\section*{Critical miscut for step-flow oxidation of Si(100)}

\subsection*{Problem}

A Si(100) wafer with miscut $\theta_0$ and double-height steps is oxidised. A step-free Si(100) terrace is oxidised at the same temperature and oxidant pressure. The readings below are made up for this exercise and rounded as data are. Each $\pm$ gives one standard deviation, and all errors are independent.

\begin{itemize}
\item Miscut: $\theta_0$ = 4.0 $\pm$ 0.05 degrees.
\item Terrace width on the miscut wafer, measured along the terrace plane: $L_0$ = 3.9 $\pm$ 0.1 nm.
\item Recession speed of the silicon on the miscut wafer, measured along the normal of the mean interface: $G$ = 0.050 $\pm$ 0.001 nm\,s$^{-1}$.
\item Fraction $X$ of the first layer of the step-free terrace that is oxidised after time $t$, with standard deviation 0.02 in each $X$ and exact times:
\end{itemize}

\begin{center}
\begin{tabular}{c|cccc}
$t$ (s) & 12 & 16 & 20 & 24 \\ \hline
$X$ & 0.18 & 0.37 & 0.61 & 0.79
\end{tabular}
\end{center}

The fractions are taken in a window whose distance from the nearest pre-existing step is at least 100 nm.

\textbf{Model.} A layer has the height $h$ of a double step. Oxidised islands nucleate at a constant rate $J$ per area of unoxidised layer and time. Islands are circular, and their edges move at the same constant speed $v$ as the steps. The recession of the miscut wafer is carried by its steps. The step-free terrace has no islands at $t=0$.

\textbf{Tasks.} Infer (a) $h$ and $v$, (b) $J$, and (c) the miscut $\theta_c$ above which step flow replaces island nucleation. (d) Carry the errors of the data through to $\theta_c$.

\subsection*{Solution}

\textbf{(a) Step height and step speed.} One step of height $h$ descends per terrace width $L_0$, so
\begin{equation}
h = L_0\tan\theta_0 .
\end{equation}
In a time $t$ the stepped profile shifts by $vt$ parallel to the terraces. The component of this shift along the normal of the mean interface is $vt\sin\theta_0$, hence
\begin{equation}
v = \frac{G}{\sin\theta_0} .
\end{equation}
The data give $h$ = 0.273 nm and $v$ = 0.717 nm\,s$^{-1}$.

\textbf{(b) Nucleation rate.} A point of the step-free terrace is still unoxidised at time $t$ if no nucleus formed at any earlier time $t'$ within the distance $v(t-t')$. For nucleation at random, with sites inside existing islands counted as well, the mean number of such nuclei is
\begin{equation}
\Lambda(t) = \int_0^t J\,\pi v^2 (t-t')^2\,dt' = \frac{\pi}{3}Jv^2t^3 .
\end{equation}
Counting the sites inside islands leaves $X$ unchanged, because an island started there never outruns the edge of the island that contains it. The Poisson probability of no nucleus is $e^{-\Lambda}$, so
\begin{equation}
1-X = e^{-kt^3}, \qquad k = \frac{\pi}{3}Jv^2 .
\end{equation}
Steps outside the window do not enter it, since they travel 17.2 nm by the last reading, less than the stated distance.

Each reading gives $\Lambda_i=-\ln(1-X_i)$, in the order of the table 0.198, 0.462, 0.942 and 1.56. Since $d\Lambda/dX = 1/(1-X)$, its standard deviation is $\sigma_X/(1-X_i)$ to first order. With the weights $w_i=(1-X_i)^2/\sigma_X^2$ held fixed, the minimum of
\begin{equation}
\chi^2(k)=\sum_i w_i\left(\Lambda_i-kt_i^3\right)^2
\end{equation}
lies at
\begin{equation}
k=\frac{\sum_i w_i t_i^3\Lambda_i}{\sum_i w_i t_i^6},
\qquad
\sigma_k=\Bigl(\sum_i w_i t_i^6\Bigr)^{-1/2}.
\end{equation}
The second formula follows because $k$ is linear in the $\Lambda_i$, whose variances are $1/w_i$. The fit gives $k$ = 1.15 × 10⁻⁴ s$^{-3}$ with a relative error of 3.4\,\%. At the minimum $\chi^2$ = 0.35. This is below 3, the number of degrees of freedom for four readings and one fitted parameter, so this test gives no ground to reject the cubic law. Then
\begin{equation}
J=\frac{3k}{\pi v^2}
\end{equation}
gives $J$ = 2.13 × 10¹⁰ cm$^{-2}$\,s$^{-1}$.

The four measured fractions $X$ of the step-free terrace are compared with the fitted law $1-e^{-kt^3}$, drawn for $k$ = 1.15 × 10⁻⁴ s$^{-3}$. Every reading lies within one standard deviation, 0.02, of the curve. The curve starts flat, steepens as islands nucleate and grow, and levels off as the layer fills.

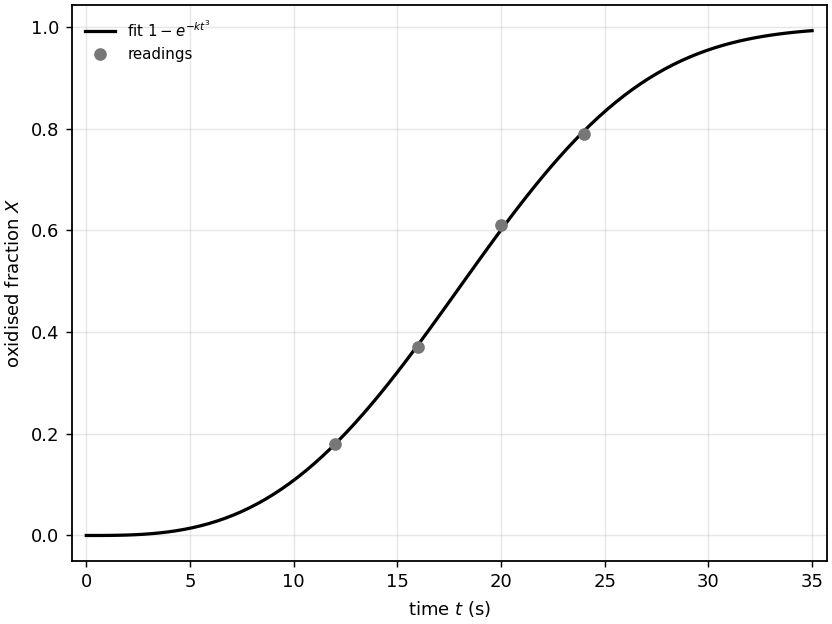

\textbf{(c) Critical miscut.} On a wafer with terrace width $L$, a step crosses one terrace in the time $L/v$. Take a patch of terrace of length $L$ along the steps and width $L$ across them, moving with the steps. The mean number of nucleation events in it during one crossing, again with sites inside islands counted, is
\begin{equation}
n = J\,L^2\,\frac{L}{v}=\frac{JL^3}{v} .
\end{equation}
The boundary between the two modes is defined by $n=1$, with step flow for $n<1$. This convention fixes the numerical prefactor of the critical width:
\begin{equation}
L<L_c=\left(\frac{v}{J}\right)^{1/3} .
\end{equation}
With $L=h/\tan\theta$ the condition becomes
\begin{equation}
\tan\theta>\tan\theta_c = h\left(\frac{J}{v}\right)^{1/3} .
\end{equation}
The inferred parameters give $L_c$ = 15.0 nm and $\theta_c$ = 1.04 degrees.

For the wafer with miscut $\theta_0$ the count is $n$ = 0.018. It lies on the step-flow side, which is consistent with the premise used for $v$.

\textbf{(d) Errors.} The parameters $h$, $v$ and $J$ share data, so their errors are correlated. The critical miscut is therefore written in terms of the independent data. Inserting $J=3k/(\pi v^2)$ first gives
\begin{equation}
\tan\theta_c=\frac{h}{v}\left(\frac{3k}{\pi}\right)^{1/3}
=\frac{L_0\tan\theta_0\sin\theta_0}{G}\left(\frac{3k}{\pi}\right)^{1/3} .
\end{equation}
The logarithmic derivative with respect to $\theta_0$ is
\begin{equation}
\frac{d}{d\theta_0}\ln(\tan\theta_0\sin\theta_0)
=\frac{1+\cos^2\theta_0}{\sin\theta_0\cos\theta_0} .
\end{equation}
To first order, with $q=\tan\theta_c$ and $\sigma_\theta$ in radians,
\begin{equation}
\left(\frac{\sigma_q}{q}\right)^2=
\left(\frac{\sigma_L}{L_0}\right)^2+
\left(\frac{\sigma_G}{G}\right)^2+
\left(\frac{\sigma_k}{3k}\right)^2+
\left(\frac{1+\cos^2\theta_0}{\sin\theta_0\cos\theta_0}\,\sigma_\theta\right)^2 .
\end{equation}
The square roots of the four terms are:

\begin{center}
\begin{tabular}{l|c}
Source & Contribution to $\sigma_q/q$ (\%) \\ \hline
terrace width $L_0$ & 2.6 \\
recession speed $G$ & 2.0 \\
oxidised fractions, through $k$ & 1.1 \\
miscut $\theta_0$ & 2.5 \\ \hline
total & 4.3
\end{tabular}
\end{center}

Since $d\theta_c=dq/(1+q^2)$, the error of the angle is
\begin{equation}
\sigma_{\theta_c}=\frac{q}{1+q^2}\,\frac{\sigma_q}{q} .
\end{equation}

The errors of the separate parameters follow in the same way:
\begin{align}
\left(\frac{\sigma_h}{h}\right)^2&=\left(\frac{\sigma_L}{L_0}\right)^2+\left(\frac{\sigma_\theta}{\sin\theta_0\cos\theta_0}\right)^2,\\
\left(\frac{\sigma_v}{v}\right)^2&=\left(\frac{\sigma_G}{G}\right)^2+\left(\sigma_\theta\cot\theta_0\right)^2,\\
\left(\frac{\sigma_J}{J}\right)^2&=\left(\frac{\sigma_k}{k}\right)^2+4\left(\frac{\sigma_v}{v}\right)^2 .
\end{align}
They amount to 2.9\,\%, 2.4\,\% and 5.8\,\%.

Combining these three as if they were independent would give 3.5\,\% for $\sigma_q/q$, which is too small, for two reasons. First, $J\propto v^{-2}$ at fixed $k$, so $q\propto v^{-1}$ and the relative variance of $v$ enters with the factor 1. The independent treatment gives it the factor $(4+1)/9=5/9$. Second, an error in $\theta_0$ shifts $h$ and $v$ in opposite directions, so its effects add in $h/v$.

\textbf{Result.}
\begin{center}
\begin{tabular}{l|c}
Quantity & Inferred value \\ \hline
$h$ & 0.273 $\pm$ 0.008 nm \\
$v$ & 0.72 $\pm$ 0.02 nm\,s$^{-1}$ \\
$J$ & 2.13 × 10¹⁰ cm$^{-2}$\,s$^{-1}$, relative error 5.8\,\% \\
$\theta_c$ & 1.04 $\pm$ 0.04 degrees
\end{tabular}
\end{center}
The miscut $\theta_0$ exceeds $\theta_c$, so within the model this wafer oxidises by step flow.